# Critical pressure of a two-phase release in the omega model

## 1. Premises and notation

A reservoir holds a mixture of liquid and vapour at rest. The mixture leaves through a short converging passage whose narrowest section is the exit.

- **P1.** The flow is steady and one-dimensional. The passage area $A$ decreases strictly toward the exit. Gravity is left out.
- **P2.** The flow is homogeneous: at each section both phases have the same velocity $u$, pressure $p$ and temperature $T$.
- **P3.** The phases stay in equilibrium. No heat or shaft work crosses the boundary, and friction is absent. The specific entropy $s$ of the mixture is therefore constant.
- **P4.** Along this isentrope the specific volume $v$ of the mixture obeys
$$\frac{v}{v_0}=1+\omega\left(\frac{p_0}{p}-1\right),\qquad \omega>0,\qquad 0<p\le p_0 .$$
- **P5.** A subsonic jet leaves at the ambient pressure $p_b<p_0$. A sonic exit requires an exit pressure of at least $p_b$.

Subscript 0 marks the reservoir, $p$ is absolute pressure, and specific quantities refer to unit mass of mixture. The mass flux is $G=u/v$. Define
$$r=\frac{p}{p_0},\qquad \varphi(r)=\frac{v}{v_0}=1+\omega\left(\frac1r-1\right).$$
For $0<r\le1$ one has $\varphi\ge1$.

**Result to be derived.** The critical ratio $r_c=p_c/p_0$ is the root in $0<r<1$ of
$$r^2+(\omega^2-2\omega)(1-r)^2+2\omega^2\ln r+2\omega^2(1-r)=0,$$
and the choked mass flux is
$$G_c=r_c\sqrt{\frac{p_0}{\omega v_0}} .$$

## 2. Velocity from the energy balance

With no heat, shaft work or gravity, the steady energy balance is
$$h+\tfrac12u^2=h_0 ,$$
where $h$ is the specific enthalpy of the mixture.

For an equilibrium mixture of one substance, $dh=T\,ds+v\,dp$. Transfer of mass between the phases adds no term, because their chemical potentials are equal. With $ds=0$,
$$u\,du=-v\,dp .$$

Integrate from rest at $p_0$ to pressure $p=rp_0$:
$$\tfrac12u^2=\int_p^{p_0}v\,dp'=p_0v_0J(r),\qquad J(r)=\int_r^1\varphi(y)\,dy .$$

Since $\varphi(y)=(1-\omega)+\omega/y$,
$$J(r)=(1-\omega)(1-r)-\omega\ln r .$$

Dividing $u$ by $v=v_0\varphi$ gives the mass flux at any pressure ratio:
$$G(r)=\sqrt{\frac{p_0}{v_0}}\;\frac{\sqrt{2J(r)}}{\varphi(r)} .$$

At $r=1$, $J=0$ and hence $G=0$. As $r\to0$, $J$ grows as $-\omega\ln r$ while $\varphi^2$ grows as $\omega^2/r^2$, so $G\to0$ again. A maximum lies between these ends.

## 3. The maximum of the mass flux

It suffices to maximise $G^2v_0/p_0=2J/\varphi^2$. The derivatives needed are
$$J'=-\varphi,\qquad \varphi'=-\frac{\omega}{r^2}.$$

The quotient rule gives
$$\frac{d}{dr}\frac{2J}{\varphi^2}
=-\frac{2}{\varphi}+\frac{4\omega J}{r^2\varphi^3}
=-\frac{2F(r)}{r^2\varphi^3},$$
with
$$F(r)=r^2\varphi^2-2\omega J .$$

The denominator $r^2\varphi^3$ is positive. The stationary points are therefore the roots of $F$.

**Expansion of $F$.** From the definition of $\varphi$,
$$r\varphi=r+\omega(1-r).$$
Squaring gives
$$r^2\varphi^2=r^2+2\omega r(1-r)+\omega^2(1-r)^2 .$$
The other term is
$$-2\omega J=-2\omega(1-r)+2\omega^2(1-r)+2\omega^2\ln r .$$
The two terms linear in $\omega$ combine:
$$2\omega r(1-r)-2\omega(1-r)=-2\omega(1-r)^2 .$$
Hence
$$F(r)=r^2+(\omega^2-2\omega)(1-r)^2+2\omega^2\ln r+2\omega^2(1-r).$$
Setting $F=0$ gives the stated equation.

**One root.** Differentiate $F=(r\varphi)^2-2\omega J$, using $(r\varphi)'=1-\omega$:
$$F'(r)=2r\varphi(1-\omega)+2\omega\varphi
=2\varphi\,[\,r(1-\omega)+\omega\,]=2r\varphi^2>0 .$$
So $F$ increases strictly on $0<r<1$. It tends to $-\infty$ as $r\to0$, through the term $2\omega^2\ln r$, and $F(1)=1$. Continuity then gives one and only one root $r_c$ between 0 and 1.

**A maximum.** For $r>r_c$, $F>0$ and $G$ rises as the pressure falls. For $r<r_c$, $F<0$ and $G$ falls as the pressure falls. Thus $r_c$ is the global maximum of $G$ on this interval.

**Flux at the maximum.** At $r_c$ the condition $F=0$ reads $2J=r_c^2\varphi^2/\omega$. Inserting this in $G(r)$ cancels $\varphi$:
$$G_c=\sqrt{\frac{p_0}{v_0}}\;\frac{r_c}{\sqrt\omega}
=r_c\sqrt{\frac{p_0}{\omega v_0}} .$$

## 4. Why the maximum is the choking point

**Local sound speed.** The equilibrium sound speed $a$ of the homogeneous mixture is defined by
$$a^2=\left(\frac{\partial p}{\partial(1/v)}\right)_s=-\frac{v^2}{(\partial v/\partial p)_s}.$$
P4 gives $(\partial v/\partial p)_s=-\omega v_0p_0/p^2$, so
$$a^2=\frac{v^2p^2}{\omega v_0p_0}=\frac{p_0v_0\,r^2\varphi^2}{\omega}.$$

With $u^2=2p_0v_0J$,
$$\frac{u^2}{a^2}=\frac{2\omega J}{r^2\varphi^2}=1-\frac{F(r)}{r^2\varphi^2}.$$
The flow is subsonic for $r>r_c$ and sonic at $r=r_c$.

**Limit on the exit pressure.** The mass rate $\dot m=GA$ is the same at every section. Since $A$ decreases toward the exit, $G$ increases strictly toward the exit. The pressure ratio starts at 1 in the reservoir and varies continuously. Suppose it reached $r_c$ before the exit. Then $G$ would equal its maximum there and would have to exceed that maximum downstream, which is a contradiction. Hence $r\ge r_c$ throughout, with equality possible at the exit alone.

**Selection by the ambient pressure.** Let $r_b=p_b/p_0$.

- If $r_b<r_c$, a subsonic exit would need $r=r_b<r_c$, which has just been excluded. The exit is sonic, at $p_c=r_cp_0$, with flux $G_c$.
- If $r_b>r_c$, a sonic exit would have a pressure below $p_b$, against P5. The exit is subsonic, at $p_b$, with flux $G(r_b)$.
- If $r_b=r_c$, both descriptions coincide.

In the first case $p_b$ does not enter the flux. This is choking.

## 5. Consequences for the critical ratio

**The case $\omega=1$.** P4 becomes $pv=p_0v_0$. The polynomial terms of $F$ collapse:
$$F=r^2-(1-r)^2+2\ln r+2(1-r)=1+2\ln r .$$
Therefore $r_c=e^{-1/2}$.

**A lower bound.** Put $q=\sqrt\omega$ and evaluate $F$ at $r_*=q/(1+q)$:
$$F(r_*)=\frac{q^2(q-1)}{q+1}+2q^4\left[\frac{1}{1+q}-\ln\left(1+\frac1q\right)\right].$$

For $y>0$, $\ln(1+y)>2y/(2+y)$. Both sides vanish at $y=0$, and the derivative of their difference is
$$\frac{1}{1+y}-\frac{4}{(2+y)^2}=\frac{y^2}{(1+y)(2+y)^2}>0 .$$
With $y=1/q$ this gives $\ln(1+1/q)>2/(2q+1)$, so the square bracket is less than
$$\frac1{1+q}-\frac2{2q+1}=-\frac{1}{(1+q)(2q+1)} .$$
Then
$$F(r_*)<\frac{q^2}{1+q}\cdot\frac{(q-1)(2q+1)-2q^2}{2q+1}=-\frac{q^2}{2q+1}<0 .$$

Since $F$ increases with $r$, the root lies above $r_*$:
$$r_c>\frac{\sqrt\omega}{1+\sqrt\omega}.$$
A release with $p_b/p_0$ at or below this bound is choked, and no root needs to be solved to establish it.

**Dependence of $r_c$ on $\omega$.** Differentiation of the expanded $F$ at fixed $r$ gives
$$\omega\frac{\partial F}{\partial\omega}=2F+2\omega(1-r)^2-2r^2 .$$
At the root $F=0$. The lower bound is equivalent to $r_c>\sqrt\omega\,(1-r_c)$, so the right side is negative there. Implicit differentiation gives
$$\frac{dr_c}{d\omega}=-\frac{\partial F/\partial\omega}{\partial F/\partial r}>0 .$$
A larger $\omega$ raises the critical pressure at fixed $p_0$.

The rise of $r_c$ with $\omega$ is plotted from the root of $F(r)=0$, together with the lower bound $\sqrt\omega/(1+\sqrt\omega)$; both depend on $\omega$ alone. The root stays above the bound over the whole range shown. An ambient ratio $p_b/p_0$ between the two curves also gives a choked release, but there the root is needed to establish it.

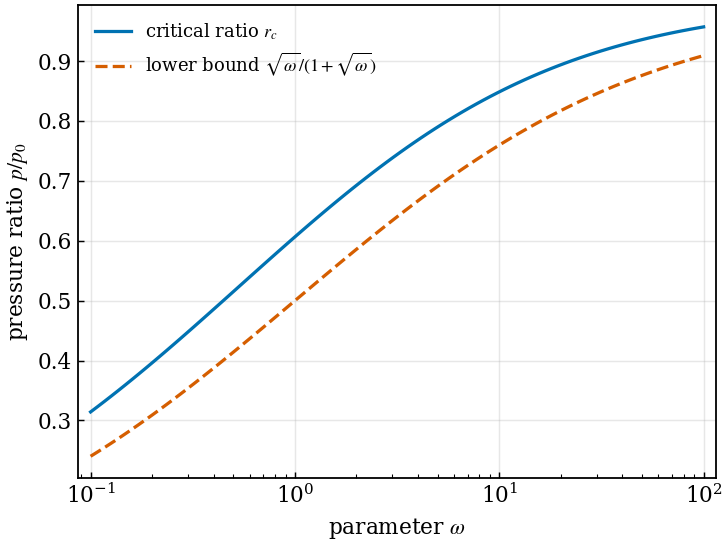

**Dependence of $G_c$ on $\omega$.** Keep $p_0$ and $v_0$ fixed. Let $k=1/r-1$ and
$$K=\int_r^1\left(\frac1y-1\right)dy ,$$
so that $\varphi=1+\omega k$ and $J=(1-r)+\omega K$. At fixed $r<1$,
$$\frac{\partial}{\partial\omega}\ln\frac{2J}{\varphi^2}=\frac{K}{(1-r)+\omega K}-\frac{2k}{\varphi}.$$
The integrand of $K$ is below $k$ for $y>r$, hence $K<(1-r)k$. The first fraction increases with $K$, so it is less than $k/(1+\omega k)=k/\varphi$. The derivative is thus less than $-k/\varphi$, which is negative. The whole curve $G(r)$ sinks as $\omega$ grows, and its maximum $G_c$ sinks with it.

## 6. The parameter $\omega$ of a boiling mixture

Differentiating P4 at $p_0$ gives
$$\omega=-\frac{p_0}{v_0}\left(\frac{\partial v}{\partial p}\right)_{s,\,p_0}.$$
So $\omega$ is fixed by the slope of the isentrope at the reservoir state. P4 then extends this slope to lower pressures.

The slope follows from four further premises:

- **Q1.** The liquid has constant specific volume $v_l$ and specific heat $c_l$.
- **Q2.** The vapour is ideal: $v_g=k_BT/(mp)$, with $m$ the mass of one molecule.
- **Q3.** The latent heat per unit mass, $L$, has zero temperature derivative along saturation at $T_0$.
- **Q4.** Both phases are present in the reservoir, so $p_0$ is the saturation pressure at $T_0$.

Let $x$ be the vapour mass fraction and $\Delta=v_g-v_l$. Then
$$v=v_l+x\Delta,\qquad s=s_l+\frac{xL}{T}.$$

**Change of vapour fraction.** For constant $v_l$ the Maxwell relation $(\partial s_l/\partial p)_T=-(\partial v_l/\partial T)_p=0$ leaves $ds_l=c_l\,dT/T$. Setting $ds=0$ gives
$$\frac{c_l}{T}dT+\frac LT dx-\frac{xL}{T^2}dT=0
\quad\Rightarrow\quad \frac{dx}{dT}=\frac xT-\frac{c_l}{L}.$$

**Change of temperature.** The Clapeyron equation along saturation is
$$\frac{dT}{dp}=\frac{T\Delta}{L}.$$

**Change of vapour volume.** From Q2 and the Clapeyron equation,
$$\frac{dv_g}{dp}=v_g\left(\frac1T\frac{dT}{dp}-\frac1p\right)=v_g\left(\frac{\Delta}{L}-\frac1p\right).$$

**Assembly.** Since $v_l$ is constant, $dv/dp=x\,dv_g/dp+\Delta\,dx/dp$. Therefore
$$\frac{dv}{dp}=xv_g\left(\frac\Delta L-\frac1p\right)+\Delta\left(\frac xT-\frac{c_l}{L}\right)\frac{T\Delta}{L}.$$
Collecting terms at the reservoir state and multiplying by $-p_0/v_0$ gives
$$\omega=\frac{x_0v_g}{v_0}
-\frac{x_0p_0\Delta(v_g+\Delta)}{Lv_0}
+\frac{c_lT_0p_0\Delta^2}{v_0L^2}.$$

All quantities on the right are taken at $p_0,T_0$. The first term is the expansion of existing vapour at constant temperature. The third contains the vapour formed as the liquid cools. The second collects the effect of cooling on the volume of existing vapour and the entropy carried by that vapour.

## 7. Illustration: boron trichloride from a heated cylinder

A heated cylinder feeds a mixture of liquid boron trichloride and vapour to a rounded, converging outlet. The fluid is a model with the molecular mass of boron trichloride. Its other properties are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---:|---|
| temperature $T_0$ | 320 K | given |
| vapour mass fraction $x_0$ | 0.05 | given |
| ambient pressure $p_b$ | 100 kPa | given |
| exit diameter $d$ | 3 mm | given |
| molecular mass $m$ | 117.16 amu | given |
| saturation pressure $p_0$ | 300 kPa | assumed |
| liquid density $1/v_l$ | 1250 kg/m³ | assumed |
| latent heat $L$ | 200 kJ/kg | assumed |
| liquid specific heat $c_l$ | 900 J/(kg K) | assumed |

**Volumes.** The ideal-gas law gives $v_g=$ 0.0757 m³/kg. The mixture has $v_0=v_l+x_0\Delta=$ 0.00454 m³/kg.

**Omega.** The three terms of Section 6, in order and with their signs, are +0.833, −0.186 and +2.67. Their sum is $\omega=$ 3.31.

**Choking test.** The lower bound of Section 5 is $\sqrt\omega/(1+\sqrt\omega)=$ 0.645, which corresponds to 194 kPa. The ambient pressure lies below this value, so the release is choked.

**Critical pressure.** The root of $F(r)=0$ is
$$r_c=\frac{p_c}{p_0},$$
with $r_c=$ 0.749 and $p_c=$ 225 kPa.

**Mass flux.** From $G_c=r_c\sqrt{p_0/(\omega v_0)}$ the flux is 3340 kg/(m² s).

**Exit velocity.** At the exit $v_c=v_0\varphi(r_c)=$ 0.00959 m³/kg. Hence $u_c=G_cv_c=$ 32.1 m/s, in agreement with the energy integral $u_c^2=2p_0v_0J(r_c)$.

**Release rate.** With the full exit area $\pi d^2/4$ carrying the flow,
$$\dot m=\frac{\pi d^2}{4}\,G_c .$$
The result is 23.6 g/s. If the reservoir state is held constant for one minute, the model cylinder releases 1.42 kg of boron trichloride.